# Curvature law and time of edge formation in anisotropic etching

The radius of curvature of an etched cavity changes linearly in time at each fixed surface orientation. The rate of change combines the etch rate with its second angular derivative. Where this combination is negative the radius shrinks, and the first orientation at which it reaches zero sets the time of edge formation.

## Premises and conventions

**Geometry.** The trench is uniform along its length, so its surface is described by a plane curve, the front, in the cross-section. The coordinates are $x$, the depth into the solid, and $y$, the lateral position. The unit normal $\mathbf n$ points from the cavity into the solid, and $\theta$ is its angle to the $x$ axis:

$$
\mathbf n(\theta)=(\cos\theta,\sin\theta),\qquad
\mathbf T(\theta)=\frac{d\mathbf n}{d\theta}=(-\sin\theta,\cos\theta),\qquad
\frac{d\mathbf T}{d\theta}=-\mathbf n .
$$

Angles are in radians. Primes denote derivatives with respect to $\theta$.

**Etch rate.** The front moves along $\mathbf n$ at the speed $R(\theta)>0$. This speed depends on orientation alone, not on position, time or curvature. The function $R$ is $2\pi$-periodic and twice continuously differentiable.

**Initial front.** At $t=0$ the front is a closed curve that bounds a convex cavity. Its radius of curvature $r_0(\theta)$ is continuous and positive. The origin lies inside the cavity. An open trench under a mask is reduced to this closed case in the illustration.

**Continuation past an edge.** At an edge the normal is undefined, so the speed law needs a supplement. The half-plane rule is adopted: a straight line of normal $\mathbf n(\theta)$ that touches the initial cavity moves outward at $R(\theta)$, and the cavity at time $t$ is the set of all points on the inner side of every such moving line. This rule is shown below to agree with the speed law as long as the front is smooth.

## Description by the support function

A strictly convex smooth front has exactly one point $\mathbf X(\theta,t)$ for each normal angle. Define the support function

$$
h(\theta,t)=\mathbf X(\theta,t)\cdot\mathbf n(\theta), \tag{1}
$$

which is the signed distance from the origin to the tangent line of normal $\mathbf n(\theta)$. Differentiation at fixed time gives

$$
h'=\mathbf X'\cdot\mathbf n+\mathbf X\cdot\mathbf T=\mathbf X\cdot\mathbf T ,
$$

because $\mathbf X'$ is tangent to the front and therefore perpendicular to $\mathbf n$. The two components of $\mathbf X$ are now known, so

$$
\mathbf X=h\,\mathbf n+h'\,\mathbf T . \tag{2}
$$

A further differentiation, with $\mathbf n'=\mathbf T$ and $\mathbf T'=-\mathbf n$, gives

$$
\mathbf X'=h'\mathbf n+h\mathbf T+h''\mathbf T-h'\mathbf n=(h+h'')\,\mathbf T . \tag{3}
$$

The radius of curvature is the arc length per unit turning angle of the normal. Since $\mathbf T$ has unit length, equation (3) identifies it as

$$
r=h+h'' . \tag{4}
$$

At $t=0$ this reads $r_0=h_0+h_0''$, where $h_0(\theta)=h(\theta,0)$.

## The curvature law

Differentiate equation (1) with respect to time at fixed $\theta$. The vector $\mathbf n(\theta)$ does not change, so

$$
\frac{\partial h}{\partial t}=\frac{\partial\mathbf X}{\partial t}\cdot\mathbf n .
$$

The right side is the normal speed of the front: a tangential part of $\partial\mathbf X/\partial t$ relabels points along the curve and does not displace the curve. By the speed law the normal speed is $R(\theta)$. Hence

$$
\frac{\partial h}{\partial t}=R(\theta),\qquad
h(\theta,t)=h_0(\theta)+R(\theta)\,t . \tag{5}
$$

Inserting equation (5) into equation (4) gives the curvature law

$$
\boxed{\,r(\theta,t)=r_0(\theta)+Q(\theta)\,t,\qquad Q(\theta)=R(\theta)+R''(\theta).\,} \tag{6}
$$

The law compares points of equal orientation at different times. The path of such a point follows from equations (2) and (5):

$$
\mathbf X(\theta,t)=\mathbf X(\theta,0)+t\left[R(\theta)\,\mathbf n(\theta)+R'(\theta)\,\mathbf T(\theta)\right]. \tag{7}
$$

Each orientation thus travels along a straight line at constant velocity. The tangential part $R'\mathbf T$ turns this line away from the normal wherever the rate varies with angle.

## The first time at which a radius vanishes

Where $Q(\theta)\ge 0$, equation (6) gives $r\ge r_0>0$ at all later times. A radius can vanish only where $Q<0$. To treat all orientations together, write

$$
r(\theta,t)=r_0(\theta)\left[1-t\,m(\theta)\right],\qquad
m(\theta)=-\frac{Q(\theta)}{r_0(\theta)} .
$$

The function $m$ is continuous and periodic, so it attains a maximum $M$ at some angle $\theta_*$. Two cases follow.

- If $M\le 0$, then $Q\ge0$ at every orientation and no radius ever vanishes.
- If $M>0$, then $1-t\,m(\theta)\ge 1-tM$ for every $\theta$ and $t\ge0$, with equality at $\theta_*$. All radii are positive if and only if $t<1/M$.

In the second case the critical time is $t_*=1/M$. Only orientations with $m>0$, that is $Q<0$, compete for the maximum, so

$$
\boxed{\,t_*=\min_{\theta:\;R+R''<0}\;\frac{r_0(\theta)}{\left|R(\theta)+R''(\theta)\right|}.\,} \tag{8}
$$

At the critical orientation the curvature grows as

$$
\frac{1}{r(\theta_*,t)}=\frac{1}{r_0(\theta_*)\,(1-t/t_*)},\qquad t<t_* ,
$$

and diverges as $t\to t_*$. It remains to prove that the front is smooth before $t_*$ and has an edge after it.

## Before the critical time the front is smooth

Take $t<t_*$, or any $t$ if $M\le0$. Let $h$ be the function in equation (5), and construct $\mathbf X$ from it by equation (2). This curve is closed because $h$ is periodic. By equation (3) it has the tangent $\mathbf T(\theta)$, since $r>0$. By equation (7) its normal speed is $R(\theta)$.

The curve must also bound a convex region. Let $\varphi\ne\theta$ be a second angle with $|\varphi-\theta|\le\pi$; periodicity allows every other point of the curve to be labelled in this way. Integrating equation (3) and using $\mathbf T(s)\cdot\mathbf n(\theta)=-\sin(s-\theta)$ gives

$$
\left[\mathbf X(\varphi,t)-\mathbf X(\theta,t)\right]\cdot\mathbf n(\theta)
=-\int_\theta^{\varphi} r(s,t)\,\sin(s-\theta)\,ds<0 . \tag{9}
$$

For $\varphi>\theta$ the integrand is positive inside the interval, and the leading minus sign makes the result negative. For $\varphi<\theta$ the sine is negative, but the integration also runs backwards, so the integral is again positive and the result is again negative.

Thus the whole curve lies on the inner side of each of its tangent lines and meets that line at one point. It cannot cross itself, because two coinciding points would make the left side of equation (9) zero. It therefore bounds a convex cavity with support function $h$. A closed convex set is the intersection of its supporting half-planes, so this cavity is also the one given by the half-plane rule. The rule and the speed law agree, and the front has no edge for $t<t_*$.

## After the critical time the front has an edge

Let $M>0$ and $t>t_*$. Define $g(\theta,t)=h_0(\theta)+R(\theta)t$. The half-plane rule gives the cavity

$$
K(t)=\left\{\mathbf x:\ \mathbf x\cdot\mathbf n(\theta)\le g(\theta,t)\ \text{for every }\theta\right\}. \tag{10}
$$

Since the origin lies inside the initial cavity, $h_0>0$ and hence $g>0$. Continuity of $g$ on the circle gives it a positive minimum, so the origin is an interior point of $K$. The set $K$ is closed, and it is bounded because $g$ is bounded in every direction.

**The critical line loses contact.** Write $\mathbf n_*=\mathbf n(\theta_*)$. For a small angle $\delta>0$,

$$
\mathbf n(\theta_*+\delta)+\mathbf n(\theta_*-\delta)=2\cos\delta\;\mathbf n_* .
$$

Adding the two conditions in equation (10) for $\theta_*\pm\delta$ therefore gives, for every $\mathbf x$ in $K$,

$$
\mathbf x\cdot\mathbf n_*\le
\frac{g(\theta_*+\delta,t)+g(\theta_*-\delta,t)}{2\cos\delta}.
$$

The averaged numerator is $g+\tfrac12 g''\delta^2+o(\delta^2)$, and $1/\cos\delta=1+\tfrac12\delta^2+o(\delta^2)$. Their product yields

$$
\mathbf x\cdot\mathbf n_*\le g(\theta_*,t)+\frac{\delta^2}{2}\left[g(\theta_*,t)+g''(\theta_*,t)\right]+o(\delta^2). \tag{11}
$$

The square bracket equals $r_0(\theta_*)+Q(\theta_*)t=r_0(\theta_*)(1-t/t_*)$, which is negative. A sufficiently small fixed $\delta$ makes the right side smaller than $g(\theta_*,t)$. The moving line of normal $\mathbf n_*$ then has no point in common with $K$: its neighbours on both sides have cut it off.

**The lost orientation is replaced by an edge.** Let $\mathbf p$ be a point of $K$ at which $\mathbf x\cdot\mathbf n_*$ is largest. Such a point exists because $K$ is closed and bounded. Call an angle $\varphi$ active if $\mathbf p\cdot\mathbf n(\varphi)=g(\varphi,t)$. By the preceding step $\theta_*$ is not active.

The normal-cone theorem for convex inequalities applies here, since the angles form a compact set, the constraints depend continuously on angle, and the origin satisfies all of them strictly. It states that every outward normal of $K$ at $\mathbf p$ is a combination of active normals with non-negative coefficients. The vector $\mathbf n_*$ is such an outward normal because $\mathbf p$ maximises $\mathbf x\cdot\mathbf n_*$.

A single active normal could produce the unit vector $\mathbf n_*$ only by being equal to it, which is excluded. Two opposite active normals would confine $K$ to a line, which contradicts its interior point. Hence at least two non-parallel active normals exist at $\mathbf p$. Two different supporting lines pass through $\mathbf p$, so $\mathbf p$ is an edge of the trench.

The front is therefore free of edges at every $t<t_*$ and has an edge at every $t>t_*$. Equation (8) gives the time of edge formation.

## Circular front with a fourfold rate

Let the initial front be a circle of radius $r_0$ centred at the origin, so that $h_0=r_0$ at every angle. By equation (8) the critical orientation is then the one with the most negative $Q$. Take the model rate

$$
R(\theta)=R_m\left[1-\varepsilon\cos4\theta\right],\qquad 0<\varepsilon<1 . \tag{12}
$$

Here $R_m$ is the angular mean of the rate and $\varepsilon$ its relative modulation. The rate is lowest at $\theta=0$ and highest at $\theta=\pi/4$. Two differentiations give $R''=16\,\varepsilon R_m\cos4\theta$, so

$$
Q(\theta)=R_m\left[1+15\,\varepsilon\cos4\theta\right]. \tag{13}
$$

The minimum of $Q$ is $R_m(1-15\varepsilon)$, reached where $\cos4\theta=-1$. An edge forms if and only if $\varepsilon>1/15$, and its time is

$$
t_*=\frac{r_0}{R_m(15\varepsilon-1)} . \tag{14}
$$

At $\theta=\pi/4$ the derivative $R'=4\varepsilon R_m\sin4\theta$ vanishes, so equation (7) moves this point radially. Its distance from the origin at the critical time is

$$
d_*=r_0+R_m(1+\varepsilon)t_*=\frac{16\,\varepsilon\,r_0}{15\varepsilon-1}. \tag{15}
$$

## Numerical illustration: a round trench in KOH solution

An isotropic pre-etch leaves a half-round trench of radius $r_0=$ 5 µm in a model crystal, which is then placed in KOH solution. The rate has the assumed form (12), with an assumed mean $R_m=$ 20 nm/s and an assumed modulation $\varepsilon=$ 0.15. The results belong to this model.

**Mask.** A plane, inert mask is assumed at $x=0$, with an opening idealised as a slit of zero width at the centre of the half circle. The trench occupies $x\ge0$, with normal angles from $-\pi/2$ to $\pi/2$. At both ends $R'=0$, so equation (7) moves the end points parallel to the mask and keeps them on it. The half front thus obeys the speed law everywhere and coincides with the lower half of the closed front. After an edge has formed, the trench is taken as the half $x\ge0$ of $K(t)$.

**Time.** Since $\varepsilon>1/15$, edges form. Equation (14) gives

$$
t_*=\frac{r_0}{R_m(15\varepsilon-1)}=\text{200 s}.
$$

The radii at the trench bottom and at the fast orientation follow from equations (6) and (13):

| Time (s) | Radius at $\theta=0$ (µm) | Radius at $\theta=\pi/4$ (µm) |
|---|---|---|
| 0 | 5 | 5 |
| 100 | 11.5 | 2.50 |
| 200 | 18 | 0 |

The bottom flattens while the flanks sharpen.

The radius of curvature $r(\theta,t)$ is plotted against the normal angle across the trench at three times, with $r_0=$ 5 µm, $R_m=$ 20 nm/s and $\varepsilon=$ 0.15 held fixed. The curves cross where $Q=0$, and there the radius keeps its initial value. Between these crossings on each flank the radius shrinks, and at $t_*$ it reaches zero only at $\theta=\pm\pi/4$.

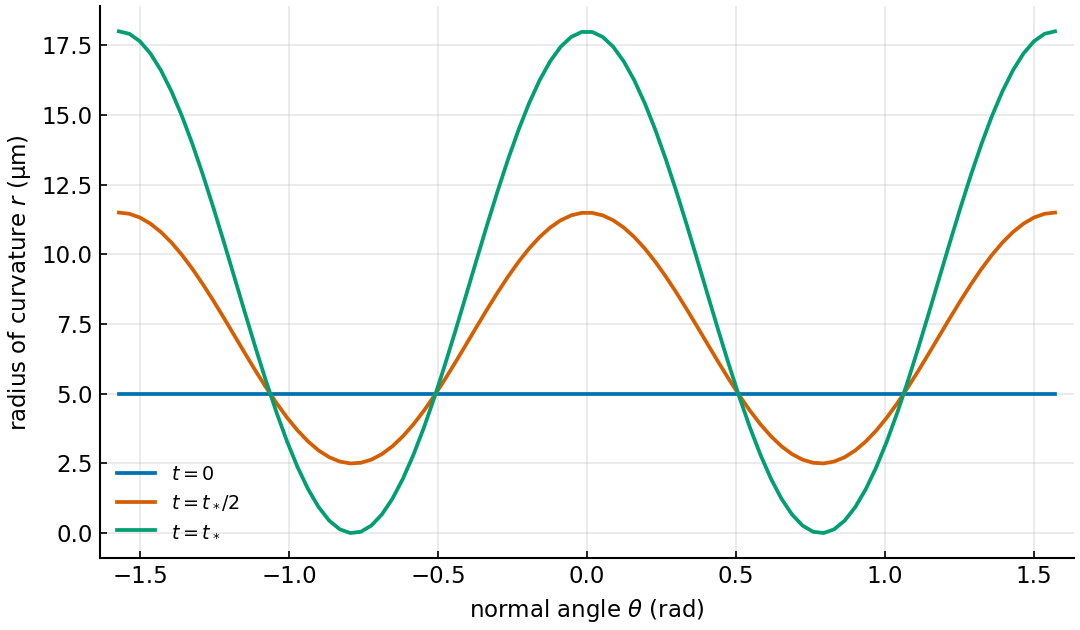

**Position.** Equation (15) places the critical points at $d_*=$ 9.60 µm from the slit. Their depth is $d_*/\sqrt2=$ 6.79 µm, and the trench bottom is then at $r_0+R_m(1-\varepsilon)t_*=$ 8.40 µm.

**Edges in the trench.** The closed cavity is unchanged when $x$ and $y$ are exchanged, because $\cos4(\pi/2-\theta)=\cos4\theta$. After $t_*$ the point $\mathbf p$ that maximises $\mathbf x\cdot\mathbf n(\pi/4)$ is unique: if there were two, every point of the segment between them would also be a maximiser and hence an edge, but an inner point of a boundary segment has a single supporting line. So $\mathbf p$ lies on $x=y$, and $x>0$ there because the origin is interior to $K$. Reflection in $y$ gives the second edge. The model trench thus acquires two edges, one on each flank, starting at 200 s.